\section{Position of the compensation junction in a co-doped ingot}

\subsection{Premises and notation}

A silicon melt containing one acceptor species and one donor species is frozen progressively from the seed end of an ingot towards its tail. The progress of freezing is measured by the solidified mass fraction
\begin{equation}
g=\frac{M_s}{M_0},
\end{equation}
where $M_0$ is the initial mass of the melt and $M_s$ the mass frozen so far, not counting the seed. The same number labels the slice of crystal that formed at that stage. Growth stops at a fraction $g_f<1$.

In both phases a concentration means the number of dopant atoms per unit mass, multiplied by the mass density $\rho$ of the crystal, which is taken as constant. In the crystal this is the number of atoms per unit volume. With this convention a mass $M$ of either phase at concentration $C$ holds $MC/\rho$ dopant atoms, whatever the density of the melt. The initial concentrations in the melt are $N_a>0$ for the acceptor and $N_d>0$ for the donor. The following premises are made for $0\le g\le g_f$.

\begin{enumerate}
\item[(P1)] The system is closed. Nothing is added to the melt after growth begins, and neither silicon nor dopant evaporates or is exchanged with the crucible.
\item[(P2)] The melt is well mixed: each dopant has a single concentration $C_l(g)$ throughout the liquid, up to the interface.
\item[(P3)] The solid forming at the interface has the concentration $C_s=kC_l$. The segregation coefficient $k$, written $k_a$ for the acceptor and $k_d$ for the donor, is a positive constant, independent of $g$ and of the concentration of either dopant.
\item[(P4)] The dopants do not diffuse in the solid and the crystal does not remelt, so each slice keeps the composition with which it froze.
\item[(P5)] At the temperature at which the crystal is examined, every dopant atom is singly ionised, no other charged centres are present, and the electrons and holes are non-degenerate and in thermal equilibrium.
\item[(P6)] The crystal is a cylinder of constant cross-section $S$, and the interface is a plane normal to its axis.
\end{enumerate}

The conductivity type at $g$ is defined as that of a homogeneous, electrically neutral sample with the composition of the slice at $g$. It is n-type if electrons outnumber holes and p-type if holes outnumber electrons. A compensation junction is a value of $g$ across which the type changes.

\subsection{Distribution of one dopant}

By (P3) neither dopant affects the segregation of the other, so each can be treated separately. Consider a species with coefficient $k$ and initial concentration $N$. At the stage $g$ the melt has the mass $M_0(1-g)$, and by (P2) the number of dopant atoms in it is
\begin{equation}
Q(g)=\frac{M_0}{\rho}\,(1-g)\,C_l(g).
\label{eq:cj-inventory}
\end{equation}
When a further mass $M_0\,dg$ freezes, it takes up $(M_0/\rho)\,C_s\,dg$ atoms. By (P1) and (P4) the melt has no other gain or loss, and with (P3) the balance is
\begin{equation}
\frac{dQ}{dg}=-\frac{M_0}{\rho}\,k\,C_l .
\label{eq:cj-balance}
\end{equation}
Inserting Eq.~\eqref{eq:cj-inventory} and cancelling $M_0/\rho$ gives $(1-g)\,dC_l/dg-C_l=-kC_l$, or
\begin{equation}
(1-g)\,\frac{dC_l}{dg}=(1-k)\,C_l ,\qquad C_l(0)=N .
\label{eq:cj-ode}
\end{equation}
This linear equation has the integrating factor $(1-g)^{-k}$, because
\begin{equation}
\frac{d}{dg}\Bigl[(1-g)^{1-k}C_l\Bigr]
=(1-g)^{-k}\Bigl[(1-g)\frac{dC_l}{dg}-(1-k)\,C_l\Bigr]=0 .
\end{equation}
The product $(1-g)^{1-k}C_l$ therefore keeps its initial value $N$. Solving for $C_l$ and applying (P3) yields the Scheil law of normal freezing,
\begin{equation}
C_l(g)=N(1-g)^{k-1},\qquad C_s(g)=kN(1-g)^{k-1}.
\label{eq:cj-scheil}
\end{equation}
By (P4), $C_s(g)$ is also the profile left in the finished crystal. It conserves the dopant, since the amounts in the solid and in the melt add up to
\begin{equation}
\int_0^g C_s(u)\,du+(1-g)\,C_l(g)
=N\bigl[1-(1-g)^k\bigr]+N(1-g)^k=N .
\end{equation}
Differentiation of Eq.~\eqref{eq:cj-scheil} gives
\begin{equation}
\frac{dC_s}{dg}=\frac{1-k}{1-g}\,C_s .
\label{eq:cj-rise}
\end{equation}
A dopant with $k<1$ thus becomes more concentrated towards the tail, and of two dopants the one with the smaller coefficient has the larger logarithmic slope. Written for the two species, the concentrations of acceptors and donors in the crystal are
\begin{equation}
A(g)=k_aN_a(1-g)^{k_a-1},\qquad D(g)=k_dN_d(1-g)^{k_d-1}.
\label{eq:cj-profiles}
\end{equation}

\subsection{Criterion for the conductivity type}

Let $n$ and $p$ be the electron and hole concentrations, $n_i$ the intrinsic concentration, and $\Delta=D-A$ the net donor concentration. Under (P5), neutrality reads $n+A=p+D$ and the law of mass action holds, so that
\begin{equation}
n-p=\Delta ,\qquad np=n_i^2 .
\label{eq:cj-neutral}
\end{equation}
Eliminating $p$ gives $n^2-\Delta\,n-n_i^2=0$. Its positive root, and the hole concentration that belongs to it, are
\begin{equation}
n=\sqrt{\frac{\Delta^2}{4}+n_i^2}+\frac{\Delta}{2},\qquad
p=\sqrt{\frac{\Delta^2}{4}+n_i^2}-\frac{\Delta}{2}.
\end{equation}
The slice is n-type for $\Delta>0$ and p-type for $\Delta<0$, and at $\Delta=0$ it has $n=p=n_i$. The type therefore changes where $D-A$ changes sign. This criterion does not contain $n_i$, so the position of the junction is the same at all temperatures at which (P5) holds.

\subsection{Position, existence and orientation of the junction}

Define the ratio of donors to acceptors in the first solid, and the difference of the segregation coefficients, by
\begin{equation}
r=\frac{D(0)}{A(0)}=\frac{k_dN_d}{k_aN_a},\qquad \delta=k_d-k_a .
\label{eq:cj-defs}
\end{equation}
Since $A$ and $D$ are positive, $\Delta$ has the sign of $\ln(D/A)$. Dividing the two profiles of Eq.~\eqref{eq:cj-profiles} and taking the logarithm gives
\begin{equation}
\ln\frac{D(g)}{A(g)}=\ln r+\delta\,\ln(1-g).
\label{eq:cj-logratio}
\end{equation}

If $\delta=0$, the ratio $D/A$ equals $r$ in every slice. The crystal is then n-type throughout for $r>1$, p-type throughout for $r<1$, and fully compensated throughout for $r=1$. In none of these cases is there a junction.

If $\delta\ne0$, the right-hand side of Eq.~\eqref{eq:cj-logratio} is strictly monotonic in $g$, because $\ln(1-g)$ is strictly decreasing. It has at most one zero in the crystal, and it changes sign at that zero. Denoting the zero by $g^*$, we have
\begin{equation}
s^*\equiv-\ln(1-g^*)=\frac{\ln r}{\delta}.
\label{eq:cj-sstar}
\end{equation}
Exponentiation gives $1-g^*=r^{-1/\delta}$. With the definitions \eqref{eq:cj-defs}, the position of the compensation junction is
\begin{equation}
\boxed{\,g^*=1-\left(\frac{k_dN_d}{k_aN_a}\right)^{1/(k_a-k_d)}\,}
\label{eq:cj-result}
\end{equation}
provided that this value lies between 0 and 1 and that growth continues beyond it. The result rests on (P1)--(P5) and on $k_a\ne k_d$; the shape of the crystal has not been used.

The power in Eq.~\eqref{eq:cj-result} is positive, so $g^*<1$ holds for all admissible parameters. By Eq.~\eqref{eq:cj-sstar}, $g^*>0$ is equivalent to $\ln r$ and $\delta$ having the same sign. Hence
\begin{equation}
0<g^*<1\quad\Longleftrightarrow\quad (k_d-k_a)\,(k_dN_d-k_aN_a)>0 .
\label{eq:cj-exist}
\end{equation}
In words, the dopant with the larger segregation coefficient must be in the majority in the first solid. For $r=1$ the zero falls on the seed end itself, and the rest of the crystal has a single type.

To find the orientation of the junction, substitute $\ln r=-\delta\ln(1-g^*)$ in Eq.~\eqref{eq:cj-logratio}:
\begin{equation}
\ln\frac{D(g)}{A(g)}=\delta\,\ln\frac{1-g}{1-g^*}.
\label{eq:cj-orient}
\end{equation}
The logarithm on the right is positive for $g<g^*$ and negative for $g>g^*$. For $k_a<k_d$ the crystal is therefore n-type on the seed side and p-type on the tail side, and for $k_a>k_d$ the order is reversed. In both cases the dopant with the smaller coefficient determines the type beyond the junction.

Equation~\eqref{eq:cj-result} can be inverted to give the melt composition that places the junction at a chosen fraction. From $r=(1-g^*)^{-\delta}$,
\begin{equation}
\frac{N_d}{N_a}=\frac{k_a}{k_d}\,(1-g^*)^{-\delta}.
\label{eq:cj-inverse}
\end{equation}
For $\delta>0$ the right-hand side increases with $g^*$, so the junction lies inside the grown crystal, $0<g^*<g_f$, when
\begin{equation}
\frac{k_a}{k_d}<\frac{N_d}{N_a}<\frac{k_a}{k_d}\,(1-g_f)^{-\delta}.
\label{eq:cj-window}
\end{equation}
By Eq.~\eqref{eq:cj-logratio}, the whole crystal is p-type below this interval and n-type above it. For $\delta<0$ both inequality signs in Eq.~\eqref{eq:cj-window} are reversed.

\subsection{Axial position, gradient and sensitivity}

Under (P6), a crystal of length $z$ has the mass $\rho Sz=gM_0$. The distance of the junction from the seed end is therefore
\begin{equation}
z^*=g^*L,\qquad L=\frac{M_0}{\rho S},
\label{eq:cj-axial}
\end{equation}
where $L$ is the length that the whole charge would yield. At the junction the two dopants have a common concentration $C^*$. Inserting $1-g^*=r^{-1/\delta}$ in Eq.~\eqref{eq:cj-profiles} gives
\begin{equation}
C^*=A(g^*)=D(g^*)=k_aN_a\,r^{(1-k_a)/\delta}.
\label{eq:cj-common}
\end{equation}
Applying Eq.~\eqref{eq:cj-rise} to each species, we obtain $d\Delta/dg=[(1-k_d)D-(1-k_a)A]/(1-g)$. With $A=D=C^*$ and $dz=L\,dg$, the gradient of the net doping at the junction is
\begin{equation}
\left.\frac{d\Delta}{dz}\right|_{z^*}=-\frac{\delta\,C^*}{(1-g^*)\,L}.
\label{eq:cj-gradient}
\end{equation}
It is non-zero, so the net doping passes through zero linearly. Multiplying $N_a$ and $N_d$ by a common factor leaves $r$, and hence the position of the junction, unchanged, while $C^*$ and the gradient are multiplied by that factor.

A change in the ratio of the two doses does move the junction. If $N_d/N_a$ is multiplied by a factor $f>0$, then $r$ becomes $fr$, and the zero moves to $g^*(f)$, where
\begin{equation}
1-g^*(f)=(1-g^*)\,f^{-1/\delta}.
\label{eq:cj-scale}
\end{equation}
For infinitesimal changes of all four parameters, Eq.~\eqref{eq:cj-sstar} gives $dg^*=(1-g^*)\,ds^*$ and $ds^*=(d\ln r-s^*\,d\delta)/\delta$. From the definitions \eqref{eq:cj-defs},
\begin{align}
d\ln r&=d\ln N_d-d\ln N_a+d\ln k_d-d\ln k_a ,\\
d\delta&=k_d\,d\ln k_d-k_a\,d\ln k_a .
\end{align}
Collecting terms, we find
\begin{equation}
dg^*=\frac{1-g^*}{\delta}\Bigl[d\ln\frac{N_d}{N_a}
+(1-k_ds^*)\,d\ln k_d-(1-k_as^*)\,d\ln k_a\Bigr].
\label{eq:cj-sens}
\end{equation}
At a given $g^*$, the response to a relative error in the dose ratio is thus inversely proportional to the difference of the segregation coefficients.

\subsection{Numerical illustration: gallium and phosphorus in Czochralski silicon}

Consider a model Czochralski ingot that obeys (P1)--(P6), with gallium as the acceptor and phosphorus as the donor. We assume the round segregation coefficients $k_a=0.01$ and $k_d=0.35$. They are parameters of the model, and the results below are those of the model. The melt is charged with $N_a=10^{17}\ \mathrm{cm^{-3}}$ and $N_d=4 \times 10^{15}\ \mathrm{cm^{-3}}$. The whole charge corresponds to $L=200$~cm, and pulling stops at $g_f=0.9$.

The first solid contains $A(0)=1.00 \times 10^{15}\ \mathrm{cm^{-3}}$ of gallium and $D(0)=1.40 \times 10^{15}\ \mathrm{cm^{-3}}$ of phosphorus. The seed end is therefore n-type, although the initial melt holds 25 times as much gallium as phosphorus. With $r=1.40$ and $\delta=0.34$, condition \eqref{eq:cj-exist} is met, and Eqs.~\eqref{eq:cj-sstar}, \eqref{eq:cj-result} and \eqref{eq:cj-axial} give
\begin{equation}
s^*=0.990,\qquad g^*=0.628,\qquad z^*=126\ \mathrm{cm}.
\end{equation}
Since $g^*<g_f$, the junction lies inside the crystal, which is $180$~cm long. Table~\ref{tab:cj-profile} lists the profiles of Eq.~\eqref{eq:cj-profiles}. At the junction both dopants have the concentration $C^*=2.66 \times 10^{15}\ \mathrm{cm^{-3}}$, and Eq.~\eqref{eq:cj-gradient} gives a net doping gradient of $-1.22 \times 10^{13}\ \mathrm{cm^{-4}}$.

\begin{table}[ht]
\centering
\caption{Gallium ($A$), phosphorus ($D$) and net donor ($\Delta$) concentrations along the model ingot.}
\label{tab:cj-profile}
\begin{tabular}{cccccc}
\hline
$g$ & $z$ (cm) & $A$ ($\mathrm{cm^{-3}}$) & $D$ ($\mathrm{cm^{-3}}$) & $\Delta$ ($\mathrm{cm^{-3}}$) & type\\
\hline
$0$ & $0$ & $1.00 \times 10^{15}$ & $1.40 \times 10^{15}$ & $4.00 \times 10^{14}$ & n\\
$0.3$ & $60$ & $1.42 \times 10^{15}$ & $1.77 \times 10^{15}$ & $3.42 \times 10^{14}$ & n\\
$0.5$ & $100$ & $1.99 \times 10^{15}$ & $2.20 \times 10^{15}$ & $2.11 \times 10^{14}$ & n\\
$0.628$ & $126$ & $2.66 \times 10^{15}$ & $2.66 \times 10^{15}$ & $0$ & junction\\
$0.8$ & $160$ & $4.92 \times 10^{15}$ & $3.99 \times 10^{15}$ & $-9.35 \times 10^{14}$ & p\\
$0.9$ & $180$ & $9.77 \times 10^{15}$ & $6.25 \times 10^{15}$ & $-3.52 \times 10^{15}$ & p\\
\hline
\end{tabular}
\end{table}

The derivatives of $g^*$ with respect to $\ln(N_d/N_a)$, $\ln k_d$ and $\ln k_a$ follow from Eq.~\eqref{eq:cj-sens} as $1.09$, $0.715$ and $-1.08$, respectively. By Eq.~\eqref{eq:cj-scale}, multiplying the phosphorus dose by $1.05$ moves the junction $9.9$~cm towards the tail, and multiplying it by $0.95$ moves it $12$~cm towards the seed. At the stated gallium dose, Eq.~\eqref{eq:cj-window} places a junction inside the crystal for $N_d$ between $2.86 \times 10^{15}\ \mathrm{cm^{-3}}$ and $6.25 \times 10^{15}\ \mathrm{cm^{-3}}$. With less phosphorus than the lower value the model crystal is p-type from seed to tail, and with more than the upper value it is n-type from seed to tail.

How does the junction travel along the ingot as the dose ratio is raised? The figure shows $g^*$ from Eq.~\eqref{eq:cj-result} against $N_d/N_a$ for $k_a=0.01$ and $k_d=0.35$: the junction enters at the seed end at $N_d/N_a=0.0286$ and leaves through the tail, $g_f=0.9$, at $N_d/N_a=0.0625$. Between these limits the curve flattens steadily, so an error in the dose displaces a junction near the seed much more than one near the tail.

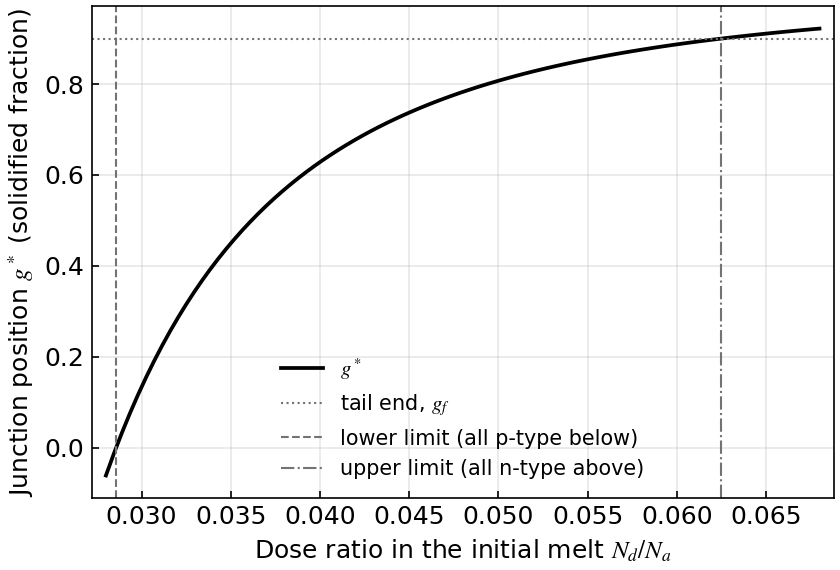

